## Stability and settling time of a one-step crosspoint solver: limits and scaling

### Premises and the rate equation

An array of $N\times N$ electrochemical WO$_3$ cells is modelled by fixed linear conductances $G_{jk}\ge 0$ between row $j$ and column $k$. Row $j$ is tied to the inverting input of amplifier $j$, whose other input is grounded, and the output of amplifier $k$ drives column $k$ at voltage $v_k$. An ideal source injects the current $i_j$ into row $j$. Wires have no resistance, and the amplifiers draw no input current and stay in their linear range.

If row $j$ sits at voltage $u_j$, current conservation gives

$$i_j+\sum_k G_{jk}(v_k-u_j)=0,\qquad u=D^{-1}(Gv+i),\qquad D_{jj}=\sum_k G_{jk}.$$

An integrator-like amplifier with gain-bandwidth $w$, in rad/s, obeys $dv_j/dt=-w\,u_j$. Hence

$$\frac{dv}{dt}=-w\,D^{-1}(Gv+i).$$

For invertible $G$ the fixed point is $v^*=-G^{-1}i$. The deviation $e=v-v^*$ obeys $de/dt=-wMe$ with $M=D^{-1}G$, so $e(t)=\exp(-wMt)\,e(0)$. It vanishes at long times for every initial state if and only if all eigenvalues $\lambda$ of $M$ have positive real part. The slowest time constant is then

$$\tau=\frac{1}{w\,\min\operatorname{Re}\lambda}.$$

A covariance matrix that is positive definite passes this test: $M$ is similar to the symmetric positive-definite matrix $D^{-1/2}GD^{-1/2}$, so its eigenvalues are real and positive. The nonnegative conductances restrict the discussion to covariances without negative entries.

### Dimensional analysis

Let $g_0$ be the conductance that represents unit variance. The circuit is linear, so $\tau$ does not depend on $i$. With $w$ and $g_0$ as the dimensional parameters, no dimensionless group can contain $g_0$, and

$$w\tau=F(\text{ratios of the } G_{jk}).$$

If retention loss multiplies every conductance by the same factor $\kappa$, then $M$ and $\tau$ are unchanged, while the solution $v^*$ is multiplied by $1/\kappa$. A capacitance $C$ from each row to ground adds one group, $wC/g_0$. A finite dc gain $A_0$ and a relative programming error $\delta$ are dimensionless already.

Two bounds hold for every positive-definite $G$ with nonnegative entries. Each row of $M$ sums to 1, so the uniform vector has eigenvalue 1, and therefore $w\tau\ge 1$. The other $N-1$ eigenvalues have the mean $(\operatorname{tr}M-1)/(N-1)$, and the least eigenvalue cannot exceed this mean:

$$w\tau\ \ge\ \frac{N-1}{\operatorname{tr}M-1}\qquad(N\ge2).$$

Equality holds when these $N-1$ eigenvalues coincide.

### Correlation strength: the equal-correlation model

Take unit variances and one common correlation $0\le\rho<1$:

$$G=g_0\left[(1-\rho)I+\rho\,\mathbf 1\mathbf 1^{T}\right],\qquad D=g_0S\,I,\qquad S=1+(N-1)\rho.$$

The uniform vector has $\lambda=1$. Every vector whose components sum to zero has

$$\lambda_s=\frac{1-\rho}{1+(N-1)\rho},\qquad w\tau_0=\frac1{\lambda_s}=1+\frac{N\rho}{1-\rho}.$$

These $N-1$ eigenvalues coincide, so this model attains the trace bound: among the matrices considered, none with the same $\operatorname{tr}M$ has a shorter $\tau$.

The limits follow from the closed form.

- **Weak correlation:** $w\tau_0=1+N\rho+N\rho^2+\dots$. The leading correction to the bare amplifier time is $N\rho$.
- **Strong correlation:** $w\tau_0=N/(1-\rho)-(N-1)$. The first term diverges as $\rho\to1$, and the second is its correction.
- **Large array at fixed $\rho>0$:** $w\tau_0=\dfrac{N\rho}{1-\rho}\left[1+\dfrac{1-\rho}{N\rho}\right]$. The time grows linearly with $N$.

The two terms of $w\tau_0$ are equal when $N\rho/(1-\rho)=1$. This places the crossover at $\rho_\times=1/(N+1)$, or at $N_\times=(1-\rho)/\rho$ for given $\rho$.

For the setting, $N=16$ and the gain-bandwidth frequency is $f=1$ MHz. The conversion $w=2\pi f$ gives $1/w=0.159$ µs, and $\rho_\times=0.0588$. The table uses chosen values of $\rho$.

| $\rho$ | $w\tau_0$ | weak form $1+N\rho$ | strong form $N/(1-\rho)$ | $\tau_0$ (µs) |
|---|---|---|---|---|
| 0.01 | 1.16 | 1.16 | 16.2 | 0.185 |
| 0.1 | 2.78 | 2.60 | 17.8 | 0.442 |
| 0.5 | 17 | 9 | 32 | 2.71 |
| 0.9 | 145 | 15.4 | 160 | 23.1 |

From here on, the numerical model has an assumed correlation $\rho=0.5$. It gives $\lambda_s=0.0588$ and $\tau_0=2.706$ µs. Since $M$ is symmetric here, $\|e(t)\|\le e^{-t/\tau_0}\|e(0)\|$. A reduction of the deviation to a fraction $\eta$ is therefore guaranteed after

$$t_\eta=\tau_0\ln(1/\eta),$$

which is 18.7 µs for $\eta=0.001$. A uniform current vector applied at $v=0$ excites the $\lambda=1$ mode alone, and its deviation decays with the time $1/w$.

### Correlation range: when array size stops mattering

The growth with $N$ came from row conductances that grow with $N$. A covariance of finite range behaves differently. Let

$$G_{jk}=g_0\,r^{|j-k|},\qquad 0<r<1,\qquad \frac{D_{jj}}{g_0}=\frac{1+r-r^{j}-r^{N+1-j}}{1-r}<\frac{1+r}{1-r}.$$

For a real vector $x$,

$$\frac{x^TGx}{g_0}=\frac1{2\pi}\int_{-\pi}^{\pi}\frac{1-r^2}{1-2r\cos\theta+r^2}\left|\sum_jx_je^{\mathrm i j\theta}\right|^2d\theta\ \ge\ \frac{1-r}{1+r}\,x^Tx,$$

because the fraction is least at $\theta=\pi$. The least eigenvalue of $M$ is the minimum of $x^TGx/x^TDx$, so for every $N$

$$w\tau<\left(\frac{1+r}{1-r}\right)^2.$$

The bound is the limit for $N\to\infty$. To see this, let $x$ alternate in sign on a long block far from both ends and vanish elsewhere; the quotient then tends to the product of the two extreme factors.

**Weak correlation at fixed $N\ge2$.** To first order in $r$, $M=I-rL$, where $L$ is the Laplacian of a chain of $N$ sites. Its eigenvalues are $2-2\cos(k\pi/N)$ with $k=0,\dots,N-1$. Therefore

$$w\tau=1+2r\left[1+\cos(\pi/N)\right]+O(r^2).$$

The coefficient tends to 4 for large $N$, in place of the coefficient $N$ of the equal-correlation model.

**Strong correlation at fixed $N\ge2$.** The inverse of $G$ is tridiagonal. Its off-diagonal entries are $-r/[g_0(1-r^2)]$; its diagonal entries are $1/[g_0(1-r^2)]$ at the two ends and $(1+r^2)/[g_0(1-r^2)]$ between them. As $r\to1$, $(1-r)g_0G^{-1}\to L/2$ and $D\to Ng_0I$. Since $1/\lambda$ is an eigenvalue of $G^{-1}D$,

$$w\tau\to\frac{N\left[1+\cos(\pi/N)\right]}{1-r}.$$

For large $N$ this is $2N/(1-r)$, while the infinite-array limit is $4/(1-r)^2$ for $r$ near 1. The two asymptotes meet at $N=2/(1-r)$: the time grows linearly with $N$ below this scale and saturates above it.

The two covariance models can be compared at the same nearest-neighbour correlation, $r=\rho$. Setting $1+N\rho/(1-\rho)$ equal to $[(1+\rho)/(1-\rho)]^2$ gives

$$N=\frac{4}{1-\rho}.$$

For the assumed $\rho$ this is $N=8$, below the size of the array. At $N=16$ the finite-range matrix has $w\tau=8.79$ and $\tau=1.40$ µs, against $w\tau_0=17$ for equal correlations. The size, the gain-bandwidth frequency of the amplifiers and the neighbour correlation agree in the two cases; the range of the correlation makes the difference.

The slowest time constant $w\tau$ is plotted against the nearest-neighbour correlation $r=\rho$ for both covariance models at $N=16$, together with the infinite-array limit of the finite-range model. The finite-range array follows its infinite-array limit at weak correlation and falls below it as $r\to1$. It settles faster than the equal-correlation array over most of the range, but the order reverses at strong correlation.

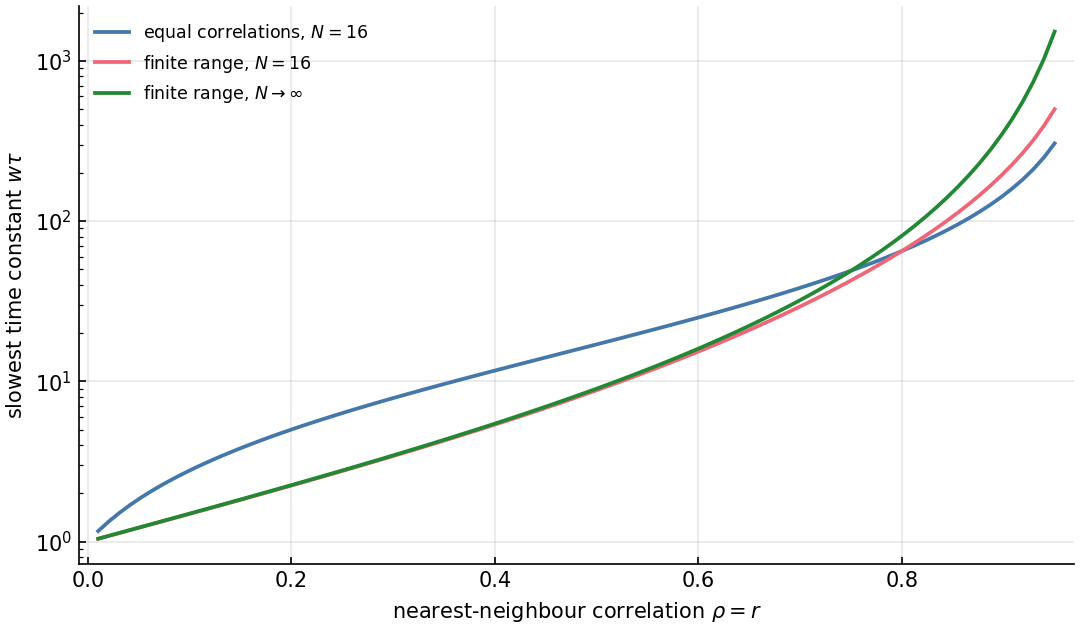

### Finite dc gain

Return to equal correlations. A single-pole amplifier with dc gain $A_0$ and gain-bandwidth $w$ obeys

$$\frac{dv}{dt}=-w\,u-\frac{w}{A_0}v.$$

This replaces $M$ by $M+I/A_0$ in the decay of deviations. With $K=A_0\lambda_s$, the slow mode has

$$\tau=\tau_0\frac{K}{1+K},\qquad \frac{v_s}{v_s^*}=\frac{K}{1+K},$$

where $v_s$ is its steady amplitude and $v_s^*$ the amplitude in the desired solution.

- **$K\gg1$:** $\tau=\tau_0(1-1/K+\dots)$, and the relative static error is $1/K$ to leading order.
- **$K\ll1$:** $\tau=(A_0/w)(1-K+\dots)$, and the amplitude is the fraction $K$ of the desired one. The circuit settles at its open-loop rate without solving for this mode.

The crossover $K=1$ lies at $A_0=w\tau_0$, which is 17 here. An assumed gain $A_0=10000$ gives $K=588$ and a relative static error $1/(1+K)=0.00170$. This exceeds the tolerance $\eta=0.001$ used above, so waiting longer cannot bring the slow component within $\eta$ of the desired solution. That requires

$$A_0\ge\frac{1/\eta-1}{\lambda_s}=16983.$$

Finite gain also shifts the stability boundary. A real eigenvalue in the interval $-1/A_0<\lambda<0$ gives a decaying mode, but its amplitude ratio $A_0\lambda/(1+A_0\lambda)$ is negative. The circuit then settles to a component of the wrong sign.

### Row capacitance and amplifier speed

Now let $A_0\to\infty$ and give every row a capacitance $C$ to ground. Current conservation becomes $C\,du/dt=Gv+i-Du$. With $\tau_C=C/(g_0S)$, a deviation proportional to $e^{st}$ in a mode of eigenvalue $\lambda$ satisfies

$$\tau_Cs^2+s+w\lambda=0.$$

All coefficients are positive, so each mode stays stable. While its roots are real, the slower decay rate increases with $\lambda$; once they are complex, the rate is $1/(2\tau_C)$. The $\lambda_s$ modes therefore set the slowest time:

$$\tau=\begin{cases}\dfrac{1+\sqrt{1-4w\tau_C\lambda_s}}{2w\lambda_s}, & 4w\tau_C\lambda_s\le1,\\ 2\tau_C, & 4w\tau_C\lambda_s>1.\end{cases}$$

For small capacitance, $\tau=\tau_0-\tau_C+\dots$: the leading correction shortens the slowest time. At fixed $w$ the least value is $\tau_0/2$, reached at $4w\tau_C\lambda_s=1$. There the two roots coincide, and the exponential can carry a factor linear in time.

At fixed $C$, raising $w$ shortens $\tau$ until

$$w_\times=\frac1{4\lambda_s\tau_C}=\frac{g_0\left[1+(N-1)\rho\right]^2}{4C(1-\rho)}.$$

Beyond $w_\times$ the slowest time stays at $2\tau_C$. The uniform mode, with $\lambda=1$, begins to oscillate at the lower value $w=1/(4\tau_C)$. For fixed $C$, $g_0$ and $\rho>0$, $w_\times$ grows as $N^2$ in large arrays.

With assumed values $g_0=10$ µS and $C=1$ pF, $\tau_C=11.8$ ns. The slowest time becomes 2.694 µs. Oscillation of the uniform mode starts at an amplifier frequency of 3.38 MHz, and the slowest time saturates at 57.5 MHz. The amplifiers of the setting lie below both frequencies, so no mode oscillates.

### Programming error

Set $C=0$, keep the gain infinite, and let the programmed matrix be $G'=G+E$, with $|E_{jk}|\le\delta g_0$ and all $G'_{jk}\ge0$. The errors need not be symmetric. If $G'x=\lambda D'x$, multiplication by $x^\dagger$ gives

$$\operatorname{Re}\lambda=\frac{x^\dagger(G'+G'^T)x}{2\,x^\dagger D'x}.$$

The spectral norm of $E$ is at most $N\delta g_0$, and each row conductance is at most $g_0(S+N\delta)$. Consequently

$$w\tau\le\frac{S+N\delta}{1-\rho-N\delta}\qquad\text{if}\qquad\delta<\delta_\times=\frac{1-\rho}{N}.$$

For even $N$ and $\delta\le\rho$, this stability threshold is sharp. Let $s$ have equally many entries $+1$ and $-1$, and take $E=-\delta g_0ss^T$. The row sums do not change, and $s$ remains an eigenvector, with

$$\lambda=\frac{1-\rho-N\delta}{S},\qquad \tau=\frac{\tau_0}{1-\delta/\delta_\times}=\tau_0\left(1+\frac{\delta}{\delta_\times}+\dots\right).$$

The time diverges at $\delta_\times$. Above it the deviation along $s$ grows exponentially. The condition $\delta_\times\le\rho$, which lets the pattern reach the threshold with nonnegative conductances, is equivalent to $\rho\ge1/(N+1)$: the crossover correlation found earlier returns here.

For the model array $\delta_\times=0.0312$. An assumed error $\delta=0.01$ in the balanced pattern lengthens the slowest time from 2.71 µs to 3.98 µs, and the bound for any pattern of that size is 4.05 µs.

### The scales together

| Parameter varied | Crossover or limit | Value for the model |
|---|---|---|
| correlation $\rho$ | $1/(N+1)$ | 0.0588 |
| array size $N$ | $(1-\rho)/\rho$ | 1 |
| dc gain $A_0$ | $1/\lambda_s$ | 17 |
| amplifier frequency $w/2\pi$ | $1/(8\pi\lambda_s\tau_C)$ | 57.5 MHz |
| entry error $\delta$ | $(1-\rho)/N$ | 0.0312 |

In the equal-correlation model, as $\rho\to1$ the settling time and the required gain grow as $1/(1-\rho)$, while the tolerated entry error shrinks as $1-\rho$. Increasing $N$ at fixed $\rho>0$ has the same three effects, with $N$ in place of $1/(1-\rho)$.